# Wall profile near a first-order ferroelectric transition

## 1. Model and result

**System.** A model uniaxial ferroelectric memory oxide with a plane 180° wall. The polarization points along $z$, and its component $P(x)$ varies along the wall normal $x$. Then $\nabla\cdot\mathbf P=\partial P/\partial z=0$: the wall carries no bound charge. No field is applied and the body is unbounded in $x$.

**Free energy density** (SI units, a prime on $P$ is $d/dx$):

$$f=\phi(P)+\frac g2P'^2,\qquad \phi(P)=\frac a2P^2+\frac b4P^4+\frac c6P^6,$$

with constants $b<0<c$ and $g>0$.

**Bulk.** The domains have $P=\pm P_0$, $P_0>0$, with

$$a+bP_0^2+cP_0^4=0 .$$

Define

$$s=2P_0^2+\frac{3b}{2c},\qquad s>0 .$$

Solving these two relations for $b$ and $a$:

$$b=\frac{2c}{3}\,(s-2P_0^2),\qquad a=\frac{c}{3}\,P_0^2\,(P_0^2-2s). \tag{1}$$

**Wall.** Stationarity of $\int f\,dx$ gives the Euler–Lagrange equation

$$gP''=\phi'(P)=aP+bP^3+cP^5, \tag{2}$$

with $P\to\pm P_0$ and $P'\to0$ as $x\to\pm\infty$. The origin is placed at $P(0)=0$.

**Result.**

$$P(x)=\frac{P_0\sinh u}{\sqrt{A+\sinh^2u}},\quad A=1+\frac{P_0^2}{s},\quad u=kx,\quad k=\sqrt{\frac{cP_0^2(P_0^2+s)}{3g}} . \tag{3}$$

As $s\to0^+$ at fixed $b,c,g$, the wall splits into two fronts with a paraelectric layer between them. The thickness of the layer grows as $k^{-1}\ln(4P_0^2/s)$.

## 2. Route I: first integral and quadrature

**Step 1: integrate once.** Multiply (2) by $P'$:

$$\frac{d}{dx}\left[\frac g2P'^2-\phi(P)\right]=0 .$$

The conditions at infinity fix the constant:

$$\frac g2P'^2=W(P),\qquad W(P)=\phi(P)-\phi(P_0). \tag{4}$$

**Step 2: factor $W$.** In $y=P^2$, $W$ is a cubic with leading coefficient $c/6$. It vanishes at $y=P_0^2$. There its derivative $dW/dy=\tfrac12(a+by+cy^2)$ vanishes too, so the root is double:

$$W=\frac c6\,(y-P_0^2)^2(y+r).$$

The coefficient of $y^2$ gives $\frac c6(r-2P_0^2)=\frac b4$, hence $r=s$. So

$$P'^2=\frac{c}{3g}\,(P_0^2-P^2)^2(P^2+s). \tag{5}$$

**Step 3: choose the sign.**

- If $P=\pm P_0$ at a finite $x$, then (5) gives $P'=0$ there. By uniqueness of the initial-value problem for (2), $P$ would be constant. A wall therefore never takes these values at finite $x$.
- The wall joins $-P_0$ to $P_0$, so it passes through the interval between them and stays inside it.
- There the right side of (5) is positive, since $s>0$. So $P'$ has no zero, and $P'>0$.

**Step 4: separate.**

$$x=\sqrt{\frac{3g}{c}}\int_0^{P}\frac{dq}{(P_0^2-q^2)\sqrt{q^2+s}} .$$

Substitute $t=q/\sqrt{q^2+s}$. Then

$$q^2=\frac{s\,t^2}{1-t^2},\qquad \frac{dq}{\sqrt{q^2+s}}=\frac{dt}{1-t^2},\qquad P_0^2-q^2=\frac{P_0^2-(P_0^2+s)t^2}{1-t^2}.$$

The factors $1-t^2$ cancel:

$$\int\frac{dt}{P_0^2-(P_0^2+s)t^2}=\frac{1}{P_0\sqrt{P_0^2+s}}\,\operatorname{artanh}\frac{t\sqrt{P_0^2+s}}{P_0}.$$

With $k$ from (3) this reads

$$\tanh u=\frac{P}{P_0}\sqrt{\frac{P_0^2+s}{P^2+s}},\qquad u=kx. \tag{6}$$

**Step 5: invert.** Square (6) and solve for $P^2$:

$$P^2=\frac{P_0^2\,s\,\tanh^2u}{P_0^2+s-P_0^2\tanh^2u}
=\frac{P_0^2\,s\,\sinh^2u}{(P_0^2+s)\cosh^2u-P_0^2\sinh^2u}
=\frac{P_0^2\,s\,\sinh^2u}{P_0^2+s+s\sinh^2u}.$$

Divide numerator and denominator by $s$. Since $P$ has the sign of $u$, the root is (3). ∎

**Step 6: splitting.** From (6),

$$\cosh^2u=\frac{1}{1-\tanh^2u}=\frac{P_0^2\,(P^2+s)}{s\,(P_0^2-P^2)} .$$

Hold the ratio $P/P_0$ fixed between 0 and 1 and let $s\to0^+$. Then $u\to\infty$ and $4\cosh^2u/e^{2u}\to1$, so

$$x(P)=\frac1{2k}\ln\frac{4P_0^2}{s}+\frac1{2k}\ln\frac{P^2}{P_0^2-P^2}+o(1). \tag{7}$$

The first term is the same for every level and diverges. The second is a front of fixed shape. By symmetry a mirror front with $P<0$ moves to $x\to-\infty$. At any fixed $x$, $A\to\infty$ in (3) gives $P\to0$: the layer left between the fronts is paraelectric.

## 3. Route II: a substitution in the second-order equation

This route starts from (2) and uses neither (4) nor a quadrature.

**Step 1: look at the tail.** Put $P=P_0-\eta$ with small $\eta$ in (2). To first order $g\eta''=\phi''(P_0)\,\eta$, and with (1)

$$\phi''(P_0)=a+3bP_0^2+5cP_0^4=\frac{4c}{3}P_0^2(P_0^2+s)>0. \tag{8}$$

So $\eta$ decays as $e^{-\lambda x}$, with $\lambda=\sqrt{\phi''(P_0)/g}$. Choose a variable that grows while $\eta$ decays:

$$P=\frac{P_0v}{\sqrt{1+v^2}} . \tag{9}$$

For large $v$, $\eta\approx P_0/(2v^2)$, so $v$ grows as $e^{\lambda x/2}$. This suggests a trial $v$ that obeys a linear equation.

**Step 2: transform (2).** From (9),

$$P'=\frac{P_0v'}{(1+v^2)^{3/2}},\qquad
P''=P_0\,\frac{(1+v^2)v''-3v\,v'^2}{(1+v^2)^{5/2}} .$$

The right side of (2) becomes

$$\frac{P_0v}{(1+v^2)^{5/2}}\left[a(1+v^2)^2+bP_0^2v^2(1+v^2)+cP_0^4v^4\right].$$

The coefficient of $v^4$ in the bracket is $a+bP_0^2+cP_0^4=0$. Hence

$$g\left[(1+v^2)v''-3v\,v'^2\right]=v\left[a+(2a+bP_0^2)v^2\right]. \tag{10}$$

**Step 3: insert the trial.** Take $v=(m/\kappa)\sinh\kappa x$, for which $v''=\kappa^2v$ and $v'^2=m^2+\kappa^2v^2$. The left side of (10) is

$$g\,v\left[\kappa^2-3m^2-2\kappa^2v^2\right].$$

Both sides have the same two powers of $v$. Matching them gives two equations for two unknowns:

$$-2g\kappa^2=2a+bP_0^2,\qquad g(\kappa^2-3m^2)=a .$$

**Step 4: solve.** By (1), $2a+bP_0^2=-\frac{2c}{3}P_0^2(P_0^2+s)$. So

$$\kappa^2=\frac{cP_0^2(P_0^2+s)}{3g}=k^2,\qquad
m^2=\frac13\left(k^2-\frac ag\right)=\frac{cP_0^2\,s}{3g}>0 .$$

The ratio is $k^2/m^2=(P_0^2+s)/s=A$. Therefore

$$v=\frac{\sinh kx}{\sqrt A},$$

and (9) becomes (3). Comparison with (8) gives $\lambda=2k$, in accord with Step 1.

**Step 5: no other wall.** The trial has produced one solution. In the plane $(P,P')$ the point $(P_0,0)$ is a saddle with exponents $\pm2k$. By the stable manifold theorem two orbits, apart from the point itself, run into it as $x\to\infty$: one from $P<P_0$ and one from $P>P_0$.

- *From below.* Solution (3) lies on this orbit. Every other solution on it is a shifted copy, and $P(0)=0$ fixes the shift because (3) has one zero.
- *From above.* Factor the force in (2):
$$\phi'(P)=cP(P^2-P_0^2)(P^2-y_2),\qquad y_2=\frac{P_0^2-2s}{3}<P_0^2 . \tag{11}$$
For $P>P_0$ this is positive, so $P''>0$. The orbit arrives with $P'<0$. Followed towards smaller $x$, $P'$ becomes more negative and $P$ larger. It cannot have come from $-P_0$.

So (3) is the unique wall from $-P_0$ to $P_0$ centred at the origin. ∎

**Step 6: splitting.** The central slope of $v$ is $m\propto P_0\sqrt s$, which vanishes as $s\to0^+$. Let $u_h=\operatorname{arsinh}\sqrt A$, where $v=1$ and $P=P_0/\sqrt2$. Around that point

$$v(u_h+\xi)=\cosh\xi+\sqrt{1+\frac1A}\,\sinh\xi\;\to\;e^{\xi},\qquad
P\to\frac{P_0}{\sqrt{1+e^{-2\xi}}} . \tag{12}$$

This is a front from $P=0$ to $P=P_0$. The distance between the two fronts is

$$d=\frac{2}{k}\operatorname{arsinh}\sqrt A ,\qquad kd-\ln\frac{4P_0^2}{s}\to0. \tag{13}$$

For any fixed $\varepsilon$ between 0 and 1, all points with $|u|\le(1-\varepsilon)u_h$ have

$$|v|\le\frac{\sinh[(1-\varepsilon)u_h]}{\sinh u_h}\to0 .$$

So $P\to0$ throughout any fixed fraction below 1 of the distance $d$.

## 4. What each route assumes

**Both routes**

- One polarization component, dependent on $x$ alone; no applied field and no bound charge.
- $f$ is the whole energy density of the model; $a,b,c,g$ do not depend on $x$.
- $c>0$, $g>0$, $s>0$, and the stated conditions at infinity.

| Point | Route I | Route II |
|---|---|---|
| Starting equation | (2), integrated once to (4) | (2) itself |
| Needs a conserved quantity | yes; it exists because $f$ has no explicit $x$ | no |
| Use of $s>0$ | $W>0$ between the domains, so $P'\ne0$ | $m^2>0$, so $v$ is real |
| Form of solution | derived by integration | trial, confirmed by matching |
| Uniqueness | from the sign of $P'$ and separation | from the stable manifold theorem and (11) |

**Role of $b<0$.** Neither derivation of (3) uses the sign of $b$. It enters in the limit $s\to0^+$, where $P_0^2\to-3b/(4c)$ has to be positive.

**Check against the quartic model.** Take $b>0$, $a<0$ and let $c\to0^+$. Then $s\to\infty$, $A\to1$ and $k^2\to bP_0^2/(2g)$, so (3) becomes $P=P_0\tanh kx$. Direct substitution in (2) with $c=0$ confirms it.

## 5. Consequences

**Meaning of $s$.** From (5), $W(0)=\phi(0)-\phi(P_0)=cP_0^4s/6$. So $s$ measures how far the paraelectric state lies above the domains. At $s=0$ the two are degenerate: this is the first-order transition. Equation (1) gives there

$$P_t^2=\frac{3|b|}{4c},\qquad a_t=\frac{3b^2}{16c}>0,\qquad k_t=\sqrt{\frac{a_t}{g}} .$$

Since $a_t>0$, $P=0$ is a local minimum of $\phi$ at the transition.

**Onset of the double structure.** By (11), $P''$ changes sign at $P^2=y_2$ if $y_2>0$. For $0<P^2<y_2$ the slope rises away from the centre; beyond, it falls. So $P'$ has two peaks when $s<P_0^2/2$, that is $A>3$.

**Wall energy.** By (4) the excess density is $W+\frac g2P'^2=gP'^2$. Per unit area,

$$\sigma=\int_{-\infty}^{\infty}gP'^2dx=2\sqrt{\frac{gc}{3}}\int_0^{P_0}(P_0^2-P^2)\sqrt{P^2+s}\;dP\;\to\;\frac12\sqrt{\frac{gc}{3}}\,P_t^4 .$$

The limit is finite although $d$ diverges. Each front carries half of the limit.

**Temperature.** Assume $a=\alpha(T-T_0)$ with $\alpha>0$ and the other coefficients constant. The transition lies at $T_t=T_0+a_t/\alpha$. With $\delta=\alpha(T_t-T)$,

$$s=\frac1c\left[\sqrt{\frac{b^2}{4}+4c\delta}-\frac{|b|}{2}\right]=\frac{4\delta}{|b|}+O(\delta^2).$$

Insert this in (13) and use $P_t^2|b|=4a_t$:

$$d\;\simeq\;\sqrt{\frac{g}{a_t}}\;\ln\frac{4(T_t-T_0)}{T_t-T}\qquad(T\to T_t^-). \tag{14}$$

The difference between the two sides tends to 0, because $k-k_t=O(\delta)$ and $\delta\ln\delta\to0$. Each tenfold approach to $T_t$ adds the same thickness $\sqrt{g/a_t}\,\ln10$ to the limiting law.

## 6. Numbers for the model oxide

Assumed parameters; the results are the model's.

- $T_0=$ 570 K
- $\alpha=$ 5 × 10⁵ J m C⁻² K⁻¹
- $b=$ -1 × 10⁹ J m⁵ C⁻⁴
- $c=$ 10¹⁰ J m⁹ C⁻⁶
- $g=$ 10⁻¹⁰ J m³ C⁻²

They put the transition at $T_t=$ 607.5 K. At $T=$ 600 K:

- $P_0=$ 0.286 C m⁻², $s=$ 0.0132 C² m⁻⁴
- $A=$ 7.16, above 3: the gradient has two peaks
- $1/k=$ 1.97 nm
- $\sigma=$ 0.00297 J m⁻²

Distance between the fronts, from (13) and from the limiting law (14):

| $T_t-T$ (K) | $A$ | $d$ from (13) (nm) | $d$ from (14) (nm) |
|---|---|---|---|
| 7.50 | 7.16 | 6.73 | 6.92 |
| 1 | 39.7 | 11.4 | 11.6 |
| 0.1 | 377 | 16.9 | 16.9 |
| 0.01 | 3750 | 22.2 | 22.2 |

The gap between the last two columns shrinks from row to row. The added thickness per tenfold approach in (14) is 5.32 nm.

How does the wall come apart as the transition is approached? The profile (3) is plotted for the four temperatures of the table, with $T_0$, $\alpha$, $b$, $c$ and $g$ held at the values above. At $T_t-T=$ 7.50 K the wall is only slightly flattened at its centre, whereas at 0.01 K a wide layer with $P$ close to zero separates two distinct fronts.

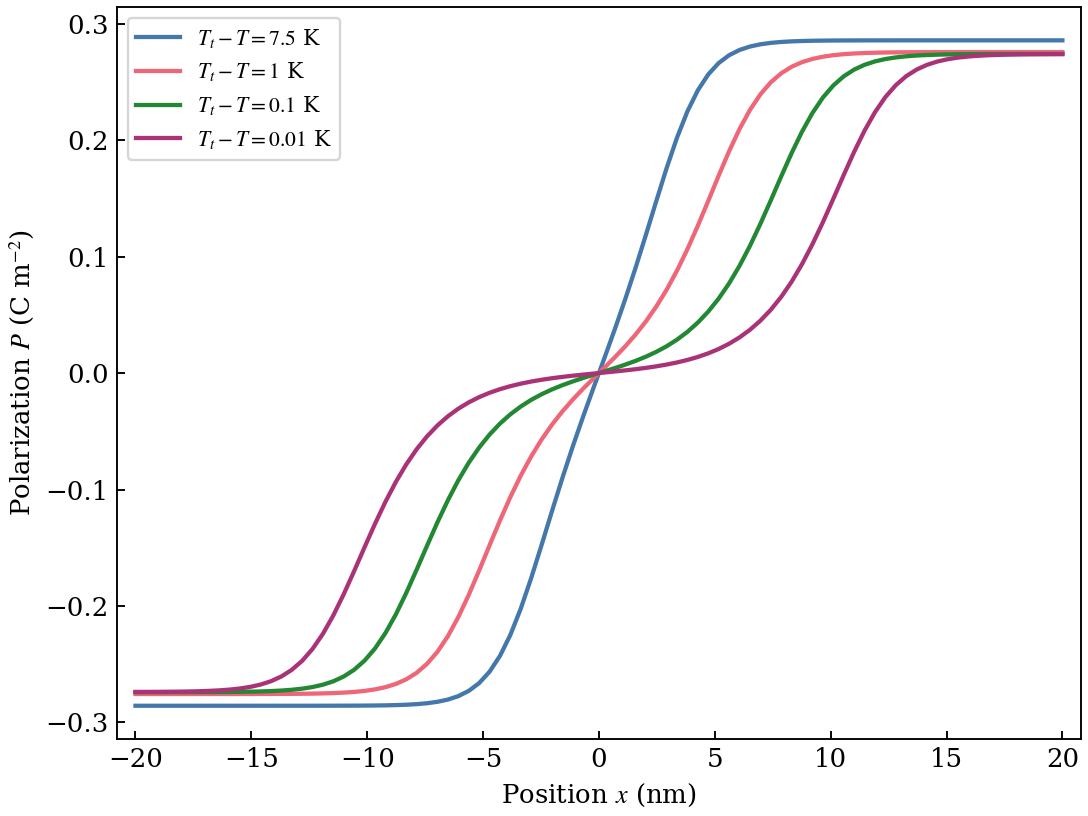

